\section*{Maximum copper recess closed by a bonding anneal}

Two polished wafer surfaces are joined face to face. Their dielectric areas touch, while each copper pad lies a distance $r$ below its own dielectric surface, so two opposing pads are separated by a gap $2r$. A uniform temperature rise $\Delta T$ closes this gap if
\begin{equation}
r\le r_{\max}=H\,\Delta T\,(\alpha_{\mathrm{Cu}}-\alpha_{\mathrm d})\,\frac{1+\nu}{1-\nu}.
\label{eq:result}
\end{equation}
Here $H$ is the copper depth, $\nu$ is the Poisson ratio of copper, and $\alpha_{\mathrm{Cu}}$ and $\alpha_{\mathrm d}$ are the linear expansion coefficients of copper and dielectric. The derivation finds the strain of a confined pad, subtracts the rise of the dielectric surface, and compares the difference with the recess.

\section{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} Each pad is a prism with vertical sidewalls and an arbitrary cross-section. It stands on the floor of a trench of depth $H+r$. The two wafers are mirror images in the bond plane.
\item \textbf{Dielectric.} The dielectric forms the floor and the sidewalls. Stress does not deform it, and heating expands it equally in all directions. The joined dielectric faces stay joined.
\item \textbf{Copper.} Copper is isotropic and linearly thermoelastic, with Young modulus $E>0$ and $0\le\nu<1/2$. It fills the trench laterally and is free of stress before heating. All coefficients are constant during heating.
\item \textbf{Interfaces.} The base of the pad is bonded to the floor. The sidewalls are frictionless and can push on the copper but cannot pull it. The open gap transmits no traction.
\item \textbf{Small strains.} Thermal strains and $r/H$ are small quantities of the same order, and their products are dropped. Furthermore $\Delta T>0$ and
\begin{equation}
\Delta\alpha=\alpha_{\mathrm{Cu}}-\alpha_{\mathrm d}>0 .
\end{equation}
\end{enumerate}

Tensile stress and extension are positive. The origin lies on the trench floor, and $z$ points from the floor towards the bond plane. The symbol $\theta$ denotes the temperature rise reached at some moment of the heating, with $0\le\theta\le\Delta T$.

\section{Step 1: motion of the dielectric}

Since the dielectric has no strain other than its thermal strain, its displacement relative to the origin is
\begin{equation}
\mathbf u_{\mathrm d}=\alpha_{\mathrm d}\theta\,(x,y,z).
\label{eq:diel}
\end{equation}
The floor remains at $z=0$ and stretches laterally by the strain $\alpha_{\mathrm d}\theta$. The sidewalls remain vertical and move apart by the same strain. The bond plane moves from $z=H+r$ to
\begin{equation}
z_{\mathrm d}=(H+r)(1+\alpha_{\mathrm d}\theta).
\label{eq:zd}
\end{equation}
The opposite wafer has the same lateral displacement, so the joined dielectric faces fit together throughout the heating. By mirror symmetry it suffices to follow one pad towards the bond plane.

\section{Step 2: conditions on the copper pad}

While the gap is open, the copper displacement $\mathbf u$ and stress $\boldsymbol\sigma$ obey mechanical equilibrium and these boundary conditions:
\begin{itemize}
\item at the base, $\mathbf u=\alpha_{\mathrm d}\theta\,(x,y,0)$, because the copper is bonded to the floor;
\item at the top, the traction vanishes;
\item at the sidewalls, the tangential traction vanishes because there is no friction.
\end{itemize}
The normal condition at a sidewall needs two quantities. Let $\mathbf n$ be the outward normal of the pad, let $t=\mathbf n\cdot\boldsymbol\sigma\mathbf n$ be the normal stress, and let
\begin{equation}
w=\mathbf n\cdot\mathbf u-\alpha_{\mathrm d}\theta\,(xn_x+yn_y)
\end{equation}
be the normal displacement of the copper relative to the wall. Copper cannot enter the wall, the wall cannot pull, and a separated surface carries no stress:
\begin{equation}
w\le0,\qquad t\le0,\qquad tw=0.
\label{eq:unilateral}
\end{equation}

Try a displacement that follows the dielectric laterally and has a uniform vertical strain $\varepsilon_z$:
\begin{equation}
\mathbf u=(\alpha_{\mathrm d}\theta\,x,\;\alpha_{\mathrm d}\theta\,y,\;\varepsilon_z z).
\label{eq:trial}
\end{equation}
It satisfies the base condition and gives $w=0$ on every sidewall, whatever the shape of the cross-section. Its strains are uniform, so its stresses are uniform and equilibrium holds. Its shear strains are zero, so the shear stresses are zero as well. What remains is to choose $\varepsilon_z$ so that the top is free, and to check that $t\le0$.

\section{Step 3: vertical strain of the confined copper}

Hooke's law with thermal expansion reads
\begin{equation}
\varepsilon_i=\frac{1}{E}\left[\sigma_i-\nu(\sigma_j+\sigma_k)\right]+\alpha_{\mathrm{Cu}}\theta ,
\label{eq:hooke}
\end{equation}
where $i,j,k$ are the three different axes. Subtracting the equation for $y$ from that for $x$ gives $(1+\nu)(\sigma_x-\sigma_y)/E=0$, because the two lateral strains are equal. Hence $\sigma_x=\sigma_y=\sigma$. The free top and the uniformity of the stress give $\sigma_z=0$ throughout the pad.

The lateral equation becomes
\begin{equation}
\alpha_{\mathrm d}\theta=\frac{1-\nu}{E}\,\sigma+\alpha_{\mathrm{Cu}}\theta ,
\end{equation}
and therefore
\begin{equation}
\sigma=-\frac{E}{1-\nu}\,\Delta\alpha\,\theta .
\label{eq:sigma}
\end{equation}
This stress is compressive for $\theta>0$. The wall pushes on the copper, as \eqref{eq:unilateral} requires.

The vertical equation now gives
\begin{equation}
\varepsilon_z=\alpha_{\mathrm{Cu}}\theta-\frac{2\nu}{E}\,\sigma
=\alpha_{\mathrm{Cu}}\theta+\frac{2\nu}{1-\nu}\,\Delta\alpha\,\theta .
\label{eq:ez}
\end{equation}
The first term is the thermal expansion of copper along $z$. The second is the Poisson extension caused by the lateral compression.

\subsection*{Why there is no other solution}

Suppose that two solutions, labelled 1 and 2, satisfy the same conditions. Let $\mathbf v$ be the difference of their displacements and $\boldsymbol\tau$ the difference of their stresses. The thermal terms cancel in the difference. Equilibrium and the divergence theorem give
\begin{equation}
\int_V\boldsymbol\tau:\boldsymbol\varepsilon(\mathbf v)\,dV
=\oint_S(\boldsymbol\tau\mathbf n)\cdot\mathbf v\,dS .
\end{equation}
The base contributes nothing because $\mathbf v=0$ there. The top contributes nothing because $\boldsymbol\tau\mathbf n=0$ there. On the sidewalls the tangential traction is zero, and \eqref{eq:unilateral} turns the integrand into
\begin{equation}
(t_1-t_2)(w_1-w_2)=-(t_1w_2+t_2w_1)\le0 .
\end{equation}
The left-hand integral is twice the elastic energy of the difference field. For the stated ranges of $E$ and $\nu$ it is positive unless the strain vanishes. Both sides must therefore be zero, and $\mathbf v$ is a rigid motion. Since $\mathbf v$ vanishes on the base, it vanishes everywhere. The uniform solution is thus the solution of the stated problem, and it also excludes separation from the walls.

\section{Step 4: closing the gap}

The top of the copper moves from $z=H$ to $H(1+\varepsilon_z)$. Subtracting this height from \eqref{eq:zd} gives the remaining gap per side,
\begin{equation}
g(\theta)=r(1+\alpha_{\mathrm d}\theta)-H(\varepsilon_z-\alpha_{\mathrm d}\theta).
\label{eq:gapfull}
\end{equation}
The strain difference follows from \eqref{eq:ez}:
\begin{equation}
\varepsilon_z-\alpha_{\mathrm d}\theta
=\Delta\alpha\,\theta\left(1+\frac{2\nu}{1-\nu}\right)
=\Delta\alpha\,\theta\,\frac{1+\nu}{1-\nu}.
\label{eq:relative}
\end{equation}
The product $r\alpha_{\mathrm d}\theta$ is of second order and is dropped, which leaves
\begin{equation}
g(\theta)=r-H\,\Delta\alpha\,\theta\,\frac{1+\nu}{1-\nu}.
\label{eq:gap}
\end{equation}
The gap begins at $r$ and shrinks linearly with temperature. It reaches zero at
\begin{equation}
\theta_{\mathrm c}=\frac{r}{H\,\Delta\alpha}\,\frac{1-\nu}{1+\nu}.
\end{equation}
The pads touch during the anneal if and only if $\theta_{\mathrm c}\le\Delta T$. Solving this inequality for $r$ gives \eqref{eq:result}. At equality the pads touch at the final temperature with zero pressure.

\section{Step 5: the pads stay in contact}

For $r<r_{\max}$ the heating continues after first contact. Mirror symmetry then holds the copper top at the bond plane and keeps it free of shear traction. To first order, its vertical strain is $r/H+\alpha_{\mathrm d}\theta$. By \eqref{eq:relative} and \eqref{eq:gap}, this differs from the strain of a pad with a free top by $g(\theta)/H$, which is now negative because $g$ denotes the expression in \eqref{eq:gap}.

The lateral strains are the same in both states. The additional stresses therefore obey Hooke's law with zero additional lateral strain, which gives $\delta\sigma_x=\delta\sigma_y=\nu\,\delta\sigma_z/(1-\nu)$. Inserting this in the vertical equation yields
\begin{equation}
\delta\varepsilon_z=\frac{\delta\sigma_z}{E}\left(1-\frac{2\nu^2}{1-\nu}\right)
=\frac{\delta\sigma_z}{M},\qquad
M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .
\label{eq:M}
\end{equation}
At the end of the heating the contact pressure $p=-\delta\sigma_z$ is
\begin{equation}
p=M\,\frac{r_{\max}-r}{H}\ge0 .
\label{eq:p}
\end{equation}
The pads press on each other, so the contact persists. The additional lateral stress $-\nu p/(1-\nu)$ is not tensile, so the sidewalls remain in contact too.

\section{Step 6: a second route to the factor}

The same rise follows from two simpler operations. First force the copper to adopt the thermal strain $\alpha_{\mathrm d}\theta$ of the dielectric in all three directions. The elastic strain is then $-\Delta\alpha\,\theta$ along each axis, and the stress is the hydrostatic compression $3\kappa\,\Delta\alpha\,\theta$, with bulk modulus $\kappa=E/[3(1-2\nu)]$. In this state the recess has not changed to first order.

Next release the top while the lateral strain stays fixed. The stiffness for this motion is $M$, so the copper rises relative to the dielectric by
\begin{equation}
H\,\frac{3\kappa}{M}\,\Delta\alpha\,\theta
=H\,\Delta\alpha\,\theta\,\frac{1+\nu}{1-\nu},
\end{equation}
in agreement with \eqref{eq:relative}. With the shear modulus $G=E/[2(1+\nu)]$ one has $M=\kappa+4G/3$, and hence
\begin{equation}
\frac{1+\nu}{1-\nu}=\frac{9\kappa}{3\kappa+4G}.
\label{eq:KG}
\end{equation}
At fixed $\kappa$ a larger shear modulus gives a smaller closable recess. The derivative of the left-hand side with respect to $\nu$ is $2/(1-\nu)^2>0$, so the factor grows with $\nu$.

\section{Numerical illustration}

Take copper pads of depth $H=1000$ nm in silicon dioxide, heated by $\Delta T=300$ K. The expansion coefficient of copper is 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online). The dielectric is a model oxide with an assumed coefficient $\alpha_{\mathrm d}=0.5$ ppm/K.

The Poisson ratio comes from the room-temperature constants of crystalline copper, $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa (compiled values, Blaschke). The pad is modelled as an aggregate of many randomly oriented grains. Whatever its orientation, a cubic crystal has the bulk modulus $\kappa=(C_{11}+2C_{12})/3$. Of its five independent shear deformations, two have the modulus $G'=(C_{11}-C_{12})/2$ and three have $C_{44}$. Averaging over orientations preserves the trace over these five deformations. The average of the stiffness (Voigt) and that of the compliance (Reuss) are therefore
\begin{equation}
G_{\mathrm V}=\frac{2G'+3C_{44}}{5},\qquad
\frac{1}{G_{\mathrm R}}=\frac{1}{5}\left(\frac{2}{G'}+\frac{3}{C_{44}}\right).
\end{equation}
By Hill's theorem, the shear modulus of a statistically isotropic aggregate lies between $G_{\mathrm R}=40.1$ GPa and $G_{\mathrm V}=54.8$ GPa. The model uses their arithmetic mean, $G=47.5$ GPa. With $\kappa=137$ GPa this gives
\begin{equation}
\nu=\frac{3\kappa-2G}{2(3\kappa+G)}=0.345,\qquad
\frac{1+\nu}{1-\nu}=2.05.
\end{equation}
Equation \eqref{eq:result} then yields
\begin{equation}
r_{\max}=9.85\ \text{nm per side},
\end{equation}
which corresponds to a total gap of 19.7 nm between the pads. Using $G_{\mathrm V}$ and $G_{\mathrm R}$ in \eqref{eq:KG} instead of the mean gives 9.39 nm and 10.4 nm per side.

The largest closable recess $r_{\max}$ is plotted against the temperature rise $\Delta T$ for $H=1000$ nm, $\alpha_{\mathrm{Cu}}=16.5$ ppm/K, $\alpha_{\mathrm d}=0.5$ ppm/K and $\nu=0.345$, together with the part $H\,\Delta T\,\Delta\alpha$ that remains without the Poisson extension. Recesses on or below the upper line are closed. At every temperature rise the lateral confinement raises the limit by the same factor of 2.05, so the recesses between the two lines close only because of the Poisson extension.

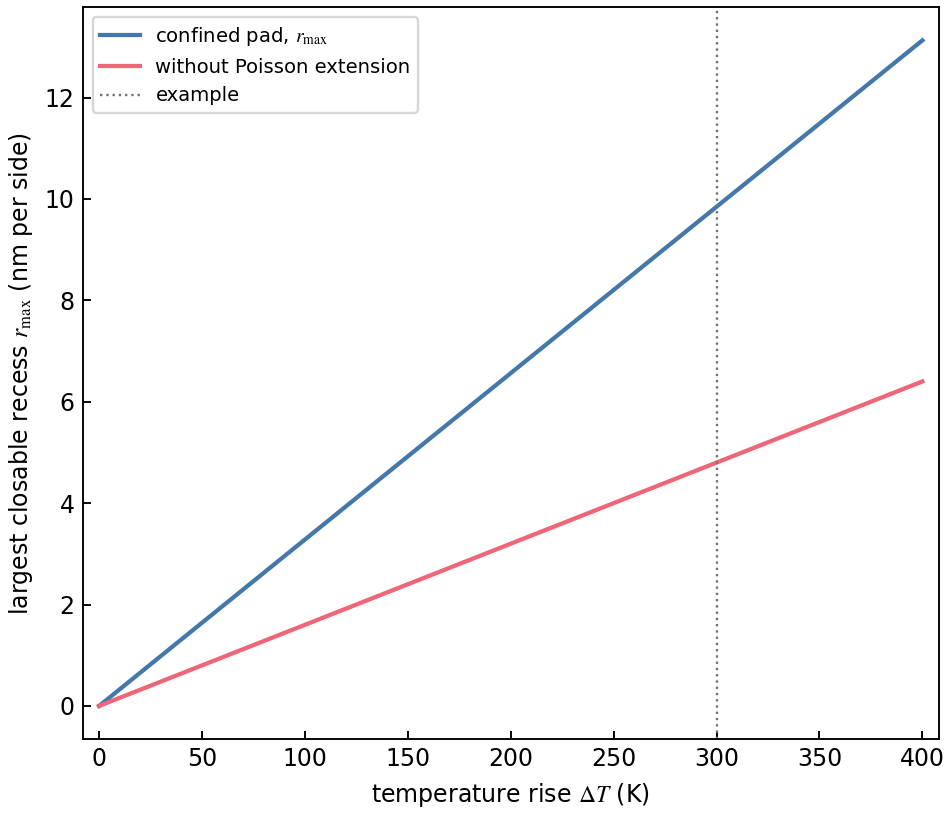

At the end of the heating, a pad that has just closed its gap carries the lateral compression $|\sigma|=935$ MPa from \eqref{eq:sigma}. Because $\sigma_x=\sigma_y$ and $\sigma_z=0$, this is also its von Mises stress. The elastic premise therefore means that the model copper bears this stress without yielding. Under that premise and with the assumed oxide coefficient, a recess of up to 9.85 nm per side is closed.